**The Keyes thermal figure of merit for fast switches**

A switch becomes faster when its carriers have a shorter path and when it presents a smaller capacitance to its circuit. With a plane active layer these two demands conflict: a thin layer has a short transit time but a large capacitance. A smaller area relieves the conflict, but the same area has to pass the dissipated heat into the crystal. The shortest delay is therefore set by thermal conductivity, carrier velocity and permittivity together. The Keyes figure of merit is the combination in which they enter.

**1. Premises and conventions**

SI units are used. The relative permittivity ε_r is dimensionless, ε₀ is the vacuum permittivity, c is the speed of light in vacuum, and Z₀ = 1/(ε₀c) is the impedance of vacuum.

(a) The active layer is a circular disc of thickness w, radius a and area A = πa². It lies at the surface of a thick crystal of the same material.

(b) Carriers cross the whole thickness at the constant saturated drift velocity v_s.

(c) The layer acts as a parallel-plate capacitor with a uniform field. Fringing fields are left out.

(d) The switch is charged through a lossless line of characteristic impedance Z = gZ₀. The number g is fixed by the line geometry and does not depend on w or A.

(e) The delay t is defined as the sum of the transit time and the charging time constant.

(f) A time-averaged power P is dissipated. It enters the crystal as a uniform heat flux over the disc. The rest of the surface is thermally insulated, the crystal is treated as a half-space, and its temperature far away is fixed. Conduction is steady, with a conductivity that does not depend on temperature.

(g) The largest temperature rise anywhere in the crystal may not exceed ΔT.

(h) P, ΔT and g are prescribed, while w and A may be chosen freely. Section 6 adds a lower bound on w that comes from the blocking voltage.

The crystal symmetry must also be respected. 4H-SiC is listed in the hexagonal space group P6₃mc (compiled entry, 2001). In a hexagonal crystal a symmetric second-rank tensor has two independent components, one along the c axis and one for all directions perpendicular to it. The surface normal z is taken along the c axis. The thermal conductivity is then κ_z along the normal and κ_p in the plane. The quantities ε_r and v_s refer to the normal direction, because the electric field and the carrier motion lie along it.

**2. The two electrical times**

Carriers travelling a distance w at speed v_s need the transit time

t₁ = w/v_s.  (1)

For the charging time, let a voltage step of amplitude V_in arrive along the line, and let V_re be the reflected wave at the switch. The voltage across the capacitor is V = V_in + V_re. The current into it is (V_in − V_re)/Z, which must equal C dV/dt. Inserting V_re = V − V_in gives

ZC dV/dt = 2V_in − V.  (2)

With V = 0 at the start, the solution is V = 2V_in[1 − exp(−t′/ZC)], where t′ is the time since the step arrived. The time constant is therefore ZC. The plate capacitance is C = ε₀ε_rA/w, and Z = g/(ε₀c), so ε₀ cancels:

t₂ = ZC = gε_rA/(cw).  (3)

The total delay is

t(w, A) = w/v_s + gε_rA/(cw).  (4)

The first term grows with w and the second falls with w. At fixed w the delay grows with A, so a small area is electrically favourable. Nothing in equation (4) prevents A from going to zero, and with it the optimum delay. The heat flow supplies the missing bound.

**3. The thermal spreading conductance**

*Reduction to an isotropic problem.* Let θ be the temperature rise above the distant crystal. In the steady state

κ_p(∂²θ/∂x² + ∂²θ/∂y²) + κ_z ∂²θ/∂z² = 0.  (5)

Define the stretched depth u = z√(κ_p/κ_z). Then κ_z ∂²θ/∂z² = κ_p ∂²θ/∂u², and equation (5) becomes Laplace's equation in x, y and u. The heat flux entering through the surface is

q = −κ_z ∂θ/∂z = −κ_z√(κ_p/κ_z) ∂θ/∂u = −κ ∂θ/∂u, with κ = √(κ_pκ_z).  (6)

The coordinates x and y are unchanged, so areas on the surface are unchanged too. The anisotropic half-space thus has the same surface temperature as an isotropic one whose conductivity is the geometric mean κ.

*Point source.* Let a power Q enter at one point of the surface. With R² = x² + y² + u², the solution that vanishes far away is

θ = Q/(2πκR).  (7)

It satisfies Laplace's equation for R > 0. Its derivative with respect to u vanishes at u = 0 away from the source, as the insulated surface requires. The flow through a hemisphere in the stretched space is −κ(dθ/dR)·2πR² = Q, which confirms the prefactor.

*Uniform disc.* Equation (5) is linear, so the contributions of all surface elements add. The flux is q = P/(πa²). At the centre of the disc, a ring of radius r and width dr receives the power 2πr q dr, and equation (7) gives

θ(centre) = ∫₀ᵃ [q/(2πκr)] 2πr dr = qa/κ.  (8)

*The centre is the hottest point.* Take first any other surface point inside the disc, and use polar coordinates ρ, φ around that point. The area element ρ dρ dφ cancels the 1/ρ of the point source, so

θ = [q/(2πκ)] ∫ s(φ) dφ, with φ from 0 to 2π,  (9)

where s(φ) is the distance from the point to the rim in direction φ. Two opposite directions together form a chord, whose length is at most the diameter 2a. Pairing opposite directions leaves an integral over an angle π, so the integral is at most 2πa, and θ ≤ qa/κ. For a point other than the centre, some chords are shorter than the diameter, and the inequality is strict.

For a surface point outside the disc, the rays that meet the disc fill an angle smaller than π. Each contributes the length of a chord, again at most 2a. The temperature rise is therefore below qa/κ. Finally, a point at depth u > 0 is farther from every source element, in the stretched space, than the surface point directly above it. It is therefore cooler than that surface point. The maximum over the whole crystal is the value in equation (8).

*Result.* Inserting q = P/(πa²) gives a peak rise of P/(πκa). Since a = √(A/π), we have πa = √π √A. The peak rise is

θ_max = P/(√π κ√A).  (10)

The spreading conductance P/θ_max is √π κ√A. It is proportional to the square root of the area, because a larger disc also spreads its heat over a longer distance.

The thermal condition θ_max ≤ ΔT now becomes a lower bound on the size:

√A ≥ √A_min = P/(√π κΔT).  (11)

**4. The minimum delay**

For fixed A, equation (4) can be written as

t = 2√(gε_rA/(cv_s)) + [√(w/v_s) − √(gε_rA/(cw))]².  (12)

To verify this, expand the square. Its two squared terms are t₁ and t₂. Its cross term is −2√(t₁t₂), and the product t₁t₂ = gε_rA/(cv_s) does not contain w. The cross term therefore cancels the first term of equation (12).

The square cannot be negative. It vanishes when t₁ = t₂, that is, at

w₀ = √(gε_rv_sA/c).  (13)

Equality of transit time and charging time is thus the condition for the shortest delay at given area, and the delay there is

t = 2√(gε_r/(cv_s)) √A.  (14)

This is proportional to √A, so the best choice is the smallest area that equation (11) permits. Substitution gives

t_min = [2/√π] √(gε_r/(cv_s)) P/(κΔT).  (15)

The minimum is over both w and A. For any permitted area, equation (12) bounds the delay from below by equation (14), and that bound is smallest at A_min.

**5. The figure of merit**

The material properties in equation (15) are κ, v_s and ε_r. The Keyes figure of merit is defined as

KFOM = κ√(cv_s/(4πε_r)).  (16)

From this definition, √(ε_r/(cv_s)) = κ/(√(4π) KFOM). Substitution into equation (15) cancels κ. The numerical factor becomes 2/(√π·2√π) = 1/π, so

t_min = (√g/π) P/(ΔT·KFOM).  (17)

This is the result sought. The factor 4π in equation (16) belongs to the definition. A different constant there would change the prefactor in equation (17) and leave t_min as it is.

*Units.* The square root in equation (16) has the unit of a velocity. Multiplication by W/(m K) gives W/(K s). Dividing P by ΔT·KFOM then leaves seconds.

*Ranking of materials.* For two materials used with the same P, ΔT and g, the ratio of the minimum delays is the inverse ratio of their KFOM values. If the permitted temperature rises differ, the products ΔT·KFOM have to be compared. Doubling κ halves the delay, since it halves the permitted √A. Doubling v_s, or halving ε_r, reduces the delay by a factor √2.

*Power at a prescribed delay.* Solving equation (17) for P gives the largest power that a switch with delay t can dissipate under the same premises:

P_max = πΔT·KFOM·t/√g.  (18)

A switch required to be twice as fast may dissipate half the power.

*Another definition of delay.* Suppose the delay is defined as the larger of t₁ and t₂ instead of their sum. The larger of two positive numbers is at least √(t₁t₂), with equality when they are equal. The optimum thickness and area are then unchanged, and the minimum delay is half of equation (17). The figure of merit is the same.

*Shape of the layer.* Equation (13) also fixes the ratio of thickness to lateral size:

w₀/√A = √(gε_rv_s/c).  (19)

This ratio does not depend on the power or on the temperature rise. A switch for higher power is an enlarged copy of one for lower power: w₀, a and t_min all grow in proportion to P.

**6. The bound set by the blocking voltage**

A power switch must also hold off a voltage V_B. Let the largest permitted field in the layer be E_m. The field is uniform by premise (c), so the thickness must satisfy

w ≥ w_B = V_B/E_m.  (20)

At any fixed w, equation (4) increases with A. The best area is therefore still A_min, whatever w is. At this area the delay, as a function of w, falls up to w₀ and rises beyond it. With x = w/w₀, where w₀ is evaluated at A_min, equation (4) becomes

t = t_min (x + 1/x)/2.  (21)

Two cases follow.

If w_B ≤ w₀, the optimum thickness already blocks the voltage, and equation (17) stands.

If w_B > w₀, the best permitted thickness is w_B. To state the boundary between the cases in terms of power, combine equations (11) and (13):

w₀ = √(gε_rv_s/c) P/(√π κΔT).  (22)

Setting w₀ = w_B defines the power

P_B = √π κΔT w_B √(c/(gε_rv_s)).  (23)

Thermal limitation in the form of equation (17) applies for P ≥ P_B. For P < P_B, put w = w_B and A = A_min into equation (4). The transit time is w_B/v_s. The charging time is proportional to A_min, hence to P², and equals the transit time at P = P_B. Therefore

t = (w_B/v_s)[1 + (P/P_B)²] for P < P_B.  (24)

At P = P_B this gives 2w_B/v_s, which agrees with equation (17) because t_min = 2w₀/v_s. As P tends to zero, the delay tends to the transit time w_B/v_s. In that limit a better thermal conductivity no longer shortens the delay, and KFOM ceases to rank the materials.

**7. Numerical illustration: a model switch of 4H-SiC type**

Consider a model switch with the hexagonal symmetry of 4H-SiC and its c axis along the surface normal. The following parameters are assumed: in-plane thermal conductivity κ_p = 500 W/(m K), conductivity along the normal κ_z = 320 W/(m K), relative permittivity ε_r = 10, saturated velocity v_s = 2 × 10⁷ cm/s, line factor g = 1, and permitted field E_m = 2 × 10⁶ V/cm. The results below belong to this model. The prescribed conditions are P = 10 W, ΔT = 100 K and V_B = 1200 V.

*Figure of merit.* The effective conductivity is κ = √(κ_pκ_z) = 400 W/(m K). Equation (16) gives

KFOM = 2.76 × 10⁸ W/(K s).

*Size.* Equation (11) gives √A_min = 141 µm, which corresponds to a disc radius of 79.6 µm. Equation (13) then gives the optimum thickness w₀ = 11.5 µm. The ratio w₀/√A_min is 0.0817, so the optimum layer is thinner than a tenth of √A_min.

*Blocking.* The thickness needed to hold off V_B is w_B = 6.00 µm. It is smaller than w₀, so the blocking condition does not alter the optimum. The power at which it would begin to do so is, from equation (23), P_B = 5.21 W, which lies below the prescribed power.

Below P_B the shortest permitted delay departs from the thermal limit of equation (17) and levels off at the transit time w_B/v_s. The delay is plotted against the dissipated power P for the model switch, with ΔT = 100 K, V_B = 1200 V and the material parameters and line factor held at the values above. Above P_B the two curves coincide.

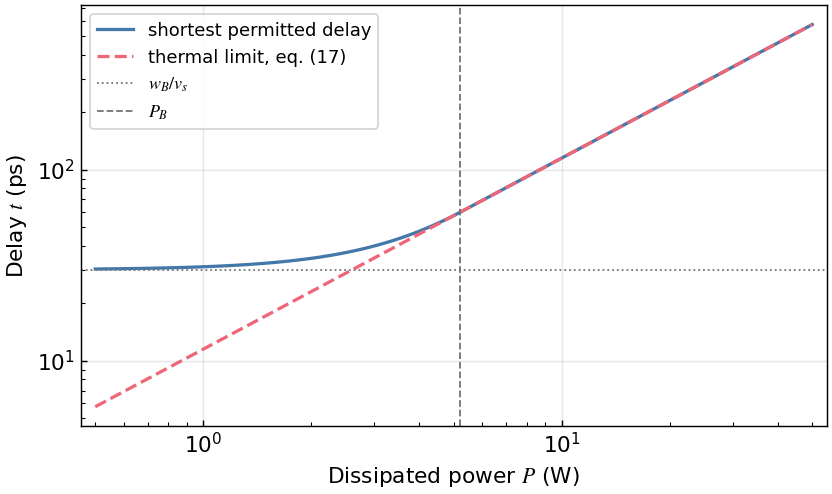

*Delay.* The transit time is w₀/v_s = 57.6 ps. For the charging time, the line impedance is Z = 377 Ω and the capacitance is C = 0.153 pF, with the product ZC = 57.6 ps. The two times are equal, as they must be at the optimum. Their sum agrees with equation (17):

t_min = P/(πΔT·KFOM) = 115 ps.

If the layer were made as thin as the blocking voltage permits, at the same area, the transit time would drop to 30.0 ps. The charging time would rise to 111 ps, and the total delay would be 141 ps. This is longer than t_min: below w₀, the capacitance added by thinning the layer costs more time than the shorter path saves.